# Fastest crystal growth with fractional Stokes–Einstein transport: limits and scaling

## The growth law

A crystal front advances into an undercooled melt at a speed $u$ that is the product of two factors. The transport factor falls on cooling, and the driving-force factor rises. Four premises fix them.

1. The front is planar, crystal and melt have the same composition, and $T$ is the temperature at the front. Attachment and detachment obey detailed balance, so $u=u_{\rm kin}(1-e^{-g})$ with $g=\Delta G/RT$. Here $\Delta G$ is the Gibbs energy of the melt minus that of the crystal, per mole of atoms, and $R$ is the gas constant.
2. Melt and crystal have equal heat capacities. Then $\Delta G=\Delta H_m(1-T/T_m)$, with melting temperature $T_m$ and enthalpy of melting $\Delta H_m>0$.
3. The viscosity follows the Vogel–Fulcher–Tammann law $\eta=\eta_0\exp[B/(T-T_0)]$, with positive constants $B$ and $T_0$, for $T_b\le T\le T_m$. We call this interval the fragile branch; its lower edge $T_b$ lies above $T_0$.
4. Transport obeys a fractional Stokes–Einstein relation, $u_{\rm kin}\propto\eta^{-\xi}$, with a constant exponent $0<\xi\le1$ and a coefficient independent of temperature.

Together they give, with constant $u_0$,

$$u=u_0\exp\left[-\frac{\xi B}{T-T_0}\right]\left(1-e^{-g}\right),\qquad g=\frac{\Delta H_m}{R}\left(\frac1T-\frac1{T_m}\right). \tag{1}$$

We first study (1) as a function on the whole interval $T_0<T<T_m$, and afterwards require its maximum to lie on the branch.

## The condition for the maximum

Since $dg/dT=-\Delta H_m/RT^2$,

$$\frac{d\ln u}{dT}=\frac{\xi B}{(T-T_0)^2}-\frac{\Delta H_m}{RT^2(e^g-1)}.$$

The temperature $T_*$ of fastest growth therefore obeys

$$\boxed{\frac{\xi B}{(T_*-T_0)^2}=\frac{\Delta H_m}{RT_*^2\,(e^{g_*}-1)}} \tag{2}$$

where a star marks a value at the peak. Define the apparent activation energy of transport,

$$E(T)=RT^2\frac{d\ln u_{\rm kin}}{dT}=\frac{R\,\xi B\,T^2}{(T-T_0)^2}.$$

Equation (2) then reads $E\,(e^g-1)=\Delta H_m$. Both factors on the left are positive and decrease with $T$, and their product falls from infinity at $T_0$ to zero at $T_m$. There is thus one root. The slope of $u$ is positive below it and negative above it, so it is the maximum.

## Dimensional analysis

The speed $u_0$ is absent from (2), and $\xi$ and $B$ enter as a product. Four temperatures remain: $T_m$, $T_0$, $\xi B$ and $\Delta H_m/R$. Hence $T_*/T_m$ is a function of three ratios,

$$t_0=\frac{T_0}{T_m},\qquad b=\frac{\xi B}{T_m},\qquad s=\frac{\Delta H_m}{RT_m}.$$

A change of variable removes one more. Measure the undercooling on a reciprocal scale that runs from $y=0$ at $T_m$ to $y=1$ at $T_0$:

$$y=\frac{1/T-1/T_m}{1/T_0-1/T_m},\qquad T=\frac{T_m}{1+ay},\qquad a=\frac{T_m-T_0}{T_0}. \tag{3}$$

Introduce a transport number $\lambda$ and a driving-force number $\gamma$:

$$\lambda=\frac{b}{t_0(1-t_0)}=\frac{\xi B\,T_m}{T_0(T_m-T_0)},\qquad \gamma=sa=\frac{\Delta H_m}{R}\left(\frac1{T_0}-\frac1{T_m}\right).$$

Then $g=\gamma y$, and the transport exponent splits as

$$\frac{\xi B}{T-T_0}=\frac{\xi B}{T_m-T_0}+\frac{\lambda y}{1-y}.$$

Let $u_m=u_{\rm kin}(T_m)$, which we hold fixed when comparing peak speeds. The reduced speed $U=u/u_m$ and the peak condition become

$$U=\exp\left[-\frac{\lambda y}{1-y}\right]\left(1-e^{-\gamma y}\right), \tag{4}$$

$$\lambda\,\frac{e^{\gamma y_*}-1}{\gamma}=(1-y_*)^2. \tag{5}$$

Melts with equal $\lambda$ and $\gamma$ share one curve $U(y)$.

### Direction of the shifts

Put $p=g_*/(1-e^{-g_*})$, which exceeds 1. The logarithmic differential of (5) is

$$d\ln\lambda+(p-1)\,d\ln\gamma+\left(p+\frac{2y_*}{1-y_*}\right)d\ln y_*=0.$$

From (3), $dT=-T(1-T/T_m)\,d\ln y$. In (2), a change $dT_0$ acts like a change $d\ln\xi=2\,dT_0/(T_*-T_0)$. Varying one of $\xi$, $\Delta H_m$ and $T_0$ at a time gives

$$S\equiv\frac{\partial T_*}{\partial\ln\xi}=\frac{T_*(1-T_*/T_m)}{p+2y_*/(1-y_*)},\qquad \frac{\partial T_*}{\partial\ln\Delta H_m}=(p-1)S,\qquad \frac{\partial T_*}{\partial T_0}=\frac{2S}{T_*-T_0}. \tag{6}$$

All three are positive. Lowering $\xi$ therefore moves the peak to a lower temperature, and by (4) it raises the peak speed.

## The four limits

Each limit follows from expanding (5). For the peak height we use stationarity: a small term added to $\ln U$ changes the maximum, to first order, by the value of that term at the unperturbed peak.

### Large transport number: a peak near the melting point

For $\lambda\to\infty$ at fixed $\gamma$, $y_*$ is small and (5) becomes $\lambda(y+\gamma y^2/2+\dots)=1-2y+y^2$. Matching powers of $1/\lambda$ gives

$$y_*=\frac1\lambda\left[1-\frac{2+\gamma/2}{\lambda}+O(\lambda^{-2})\right]. \tag{7}$$

With (3), the undercooling is

$$T_m-T_*=\frac{(T_m-T_0)^2}{\xi B}\left[1-\frac{2+\gamma/2+a}{\lambda}+\dots\right].$$

At leading order it scales as $1/\xi$ and is independent of the enthalpy of melting.

In $\ln U=\ln(\gamma y)-\lambda y-\lambda y^2-\gamma y/2+\dots$, the first two terms peak at $y=1/\lambda$ and the next two supply the correction:

$$U_*=\frac{\gamma}{e\lambda}\left[1-\frac{1+\gamma/2}{\lambda}+\dots\right].$$

### Small transport number: a peak near the Vogel temperature $T_0$

For $\lambda\to0$ at fixed $\gamma$, put $z=1-y_*$ and define

$$\varepsilon=\sqrt{\frac{\lambda(e^\gamma-1)}{\gamma}},\qquad \kappa=\frac{\gamma}{2(1-e^{-\gamma})}.$$

The square root of (5) is $z=\varepsilon(1-\kappa z+\dots)$, so

$$y_*=1-\varepsilon+\kappa\varepsilon^2+O(\varepsilon^3). \tag{8}$$

Equation (3) can be written $T_*=T_0/[1-(1-t_0)z]$, which gives

$$T_*-T_0=T_0\sqrt{\frac{R\,\xi B\,(e^\gamma-1)}{\Delta H_m}}\;\Big[1+(1-t_0-\kappa)\varepsilon+\dots\Big].$$

The distance from $T_0$ scales as $\sqrt\xi$. Near this peak $\ln U=\ln(1-e^{-\gamma})-\lambda/z-\lambda z/\varepsilon^2+\dots$, and setting $z=\varepsilon$ yields

$$U_*=(1-e^{-\gamma})\left[1-\frac{2\lambda}{\varepsilon}+\dots\right].$$

### Small driving-force number: linear driving force

For $\gamma\to0$ at fixed $\lambda$, (5) reduces to the quadratic $\lambda y=(1-y)^2$. Its root between 0 and 1 is

$$y_0=\frac{2}{2+\lambda+\sqrt{\lambda(\lambda+4)}}.$$

Keep the next term, $\lambda\gamma y^2/2$, and write $y_*=y_0+\delta$. To first order, $[\lambda+2(1-y_0)]\,\delta=-\lambda\gamma y_0^2/2$. Eliminating $\lambda$ with the quadratic gives

$$y_*=y_0\left[1-\frac{\gamma y_0(1-y_0)}{2(1+y_0)}+O(\gamma^2)\right]. \tag{9}$$

Since $\lambda y_0/(1-y_0)=1-y_0$, the height is

$$U_*=\gamma y_0\,e^{-(1-y_0)}\left[1-\frac{\gamma y_0}{2}+\dots\right].$$

At leading order the peak speed is proportional to $\Delta H_m$, while the peak position is independent of it.

### Large driving-force number: saturated driving force

Define $\rho=\gamma/\lambda=\Delta H_m/E(T_m)$ and $L=\ln(1+\rho)$. Equation (5) is equivalent to $g_*=\ln[1+\rho(1-g_*/\gamma)^2]$. Expanding in $y_*=g_*/\gamma$ gives

$$g_*=L-\frac{2g_*}{\lambda+\gamma}+\frac{(\lambda-\gamma)\,g_*^2}{\gamma(\lambda+\gamma)^2}+\dots \tag{10}$$

For $\gamma\to\infty$ at fixed $\lambda$, the ratio $L/\gamma$ tends to zero. Keeping the linear term and solving for $g_*$,

$$y_*\simeq\frac{L}{\gamma}\left[1+\frac{2}{\lambda+\gamma}\right]^{-1}. \tag{11}$$

The leading undercooling is $T_m-T_*\simeq RT_m^2L/\Delta H_m$, which shrinks as $(\ln\gamma)/\gamma$. In $\ln U=\ln(1-e^{-\gamma y})-\lambda y-\lambda y^2-\dots$, the first two terms peak at $y=L/\gamma$, so

$$U_*=\rho\,(1+\rho)^{-1-1/\rho}\left[1-\frac{\lambda L^2}{\gamma^2}+\dots\right],$$

which tends to 1.

The leading terms of (9) and (11) are also bounds. Using $e^{\gamma y}-1>\gamma y$ in (5) gives $y_*<y_0$, and using $(1-y)^2<1$ gives $y_*<L/\gamma$. Each thus supplies a lower bound on $T_*$ for any $\lambda$ and $\gamma$.

## Limits of the Vogel temperature

Changing $t_0$ at fixed $b$ and $s$ moves both numbers at once. For $t_0\to1$, $\lambda\to\infty$ and $\gamma\to0$, so (7) applies and the undercooling vanishes as $(T_m-T_0)^2$.

For $t_0\to0$, transport becomes Arrhenius, and both numbers diverge with $\rho\to s/b$. Write (2) as $b(e^{g_*}-1)=s[1-t_0(1+g_*/s)]^2$ and expand to first order in $t_0$:

$$g_*=L_0-\frac{2t_0(s+L_0)}{b+s}+\dots,\qquad L_0=\ln\left(1+\frac sb\right).$$

The peak temperature follows from $T_*=T_m/(1+g_*/s)$.

## Crossovers

The correction in (7) equals the leading term at $\lambda=\lambda_+$. The correction to $1-y_*$ in (8) equals its leading term when $\kappa\varepsilon=1$, at $\lambda=\lambda_-$. These values are

$$\lambda_+=2+\frac\gamma2,\qquad \lambda_-=\frac{4e^{-\gamma}(1-e^{-\gamma})}{\gamma}.$$

The law $y_*\simeq1/\lambda\propto1/\xi$ requires $\lambda\gg\lambda_+$, and the law $1-y_*\simeq\varepsilon\propto\sqrt\xi$ requires $\lambda\ll\lambda_-$. As $\gamma$ grows, $\lambda_+$ rises and $\lambda_-$ falls, so the interval served by neither law widens.

We place the crossover between a peak near $T_m$ and a peak near $T_0$ at $y_*=1/2$, where $T_*$ is the harmonic mean of the two. Equation (5) gives

$$\lambda_c=\frac{\gamma}{4(e^{\gamma/2}-1)}.$$

We place the crossover between linear and saturated driving force at $g_*=1$. Inserting $y_*=1/\gamma$ in (5) gives $(\gamma-1)^2=\Lambda\gamma$ with $\Lambda=(e-1)\lambda$. The root above 1 is

$$\gamma_c=1+\frac\Lambda2+\sqrt{\Lambda+\frac{\Lambda^2}{4}}.$$

### The edge of the fragile branch

Let $y_b$ be the value of (3) at $T_b$. Because $y_*$ decreases with $\lambda$, the peak lies above $T_b$ if and only if

$$\lambda>\lambda_b=\frac{\gamma(1-y_b)^2}{e^{\gamma y_b}-1}. \tag{12}$$

For $\lambda<\lambda_b$, the speed rises on cooling throughout the branch and takes its largest value there at $T_b$. The root of (2) then lies outside the range of premise 3.

## Numbers for a model phase-change melt

Take a model melt that stands for a phase-change alloy such as AgInSbTe, restricted to its fragile branch. Every parameter below is assumed, so the results are the model's and are not data for AgInSbTe.

| Parameter | Assumed value |
|---|---|
| $T_m$ | 800 K |
| $T_0$ | 350 K |
| $T_b$ | 550 K |
| $B$ | 900 K |
| $\xi$ | 0.7 |
| $\Delta H_m$ | 16 kJ/mol |
| $u_m$ | 10 m/s |

These give $\lambda$ = 3.20 and $\gamma$ = 3.09. The numerical root of (5) is $y_*$ = 0.166, so that $g_*$ = 0.514 and $T_*$ = 659.2 K, or 0.824 of the melting temperature. The peak speed is 2.12 m/s. A front held at $T_*$ crosses a distance of 20 nm in 9.42 ns.

### The limits against the numerical root

Each row moves one number into a limiting regime and leaves the other at its model value. The comparison is with (5) on the whole interval, without the branch restriction.

| Limit | $\lambda$ | $\gamma$ | Leading $y_*$ | Corrected $y_*$ | Root of (5) |
|---|---|---|---|---|---|
| Large $\lambda$, (7) | 50 | 3.09 | 0.0200 | 0.0186 | 0.0187 |
| Small $\lambda$, (8) | 0.002 | 3.09 | 0.8834 | 0.9054 | 0.9008 |
| Small $\gamma$, (9) | 3.20 | 0.3 | 0.2000 | 0.1960 | 0.1961 |
| Large $\gamma$, (11) | 3.20 | 30 | 0.0780 | 0.0735 | 0.0734 |

In every row the correction reduces the error.

### Where the model lies

The transport scales are $\lambda_-$ = 0.0560, $\lambda_c$ = 0.209 and $\lambda_+$ = 3.55. The model has $\lambda_c<\lambda<\lambda_+$: its peak is on the melting-point side, but neither power law in $\xi$ applies to $y_*$. The leading $1/\xi$ law would give an undercooling of 321 K, against 141 K from the root.

The driving-force crossover is $\gamma_c$ = 7.36, corresponding to $\Delta H_m$ = 38.1 kJ/mol, so the model lies on the linear side. The two lower bounds on $T_*$ are 636.4 K from $y_0$ and 624.4 K from $L/\gamma$. With their corrections, (9) gives 664.4 K and (11) gives 659.3 K. The latter is within 1 K of the root: the model has $\lambda$ close to $\gamma$, which nearly cancels the quadratic term in (10).

Condition (12) gives $\lambda_b$ = 0.651. With the other parameters fixed, the peak stays on the fragile branch for $\xi$ above 0.142. Since $\lambda_b>\lambda_c>\lambda_-$, lowering $\xi$ pushes the peak off the branch before the square-root regime is reached.

The transport number $\lambda$ is varied in the figure at fixed $\gamma$ = 3.09, and the root $y_*$ of (5) is compared with the leading laws $1/\lambda$ and $1-\varepsilon$, each cut off where it leaves the interval from 0 to 1. The root approaches $1-\varepsilon$ for $\lambda\ll\lambda_-$ and $1/\lambda$ for $\lambda\gg\lambda_+$, and neither law describes it in between. Only the part of the curve below the line $y_b$ = 0.354 lies on the fragile branch.

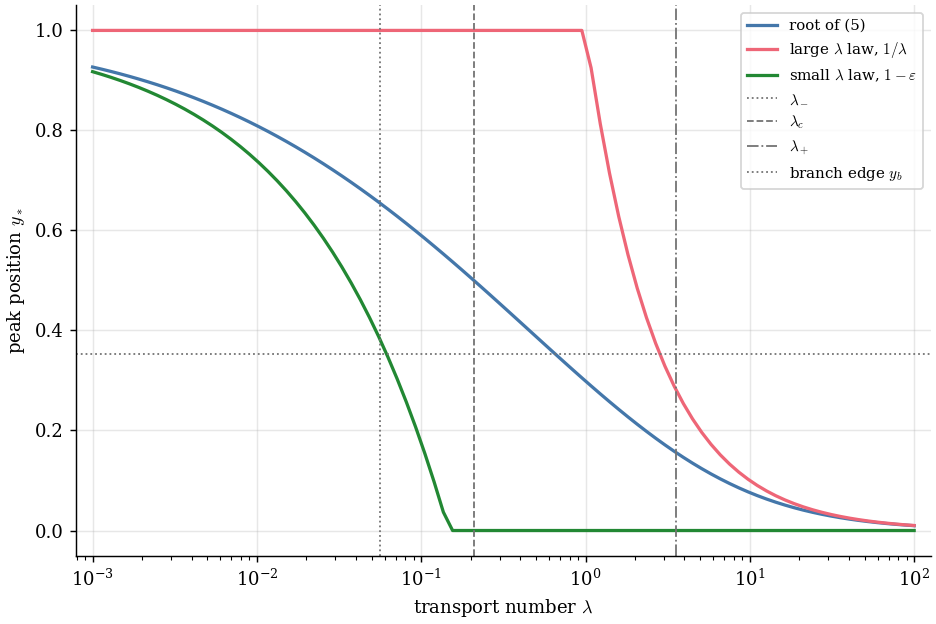

### Sensitivity to the parameters

Equation (6) gives $S$ = 69.2 K, $\partial T_*/\partial\ln\Delta H_m$ = 19.3 K and $\partial T_*/\partial T_0$ = 0.448. A small relative change in $\xi$ or $B$ thus moves the peak 3.6 times as far as the same relative change in $\Delta H_m$. For finite changes, (4) and (5) give the following at several assumed exponents.

| $\xi$ | $\lambda$ | $T_*$ (K) | $u_*$ (m/s) |
|---|---|---|---|
| 1 | 4.57 | 683 | 1.67 |
| 0.85 | 3.89 | 672 | 1.87 |
| 0.7 | 3.20 | 659 | 2.12 |
| 0.5 | 2.29 | 636 | 2.60 |

All four peaks lie on the fragile branch. Reducing $\xi$ from 1 to 0.5 at fixed $u_m$ lowers the temperature of fastest growth by 48 K and multiplies the peak speed by 1.56.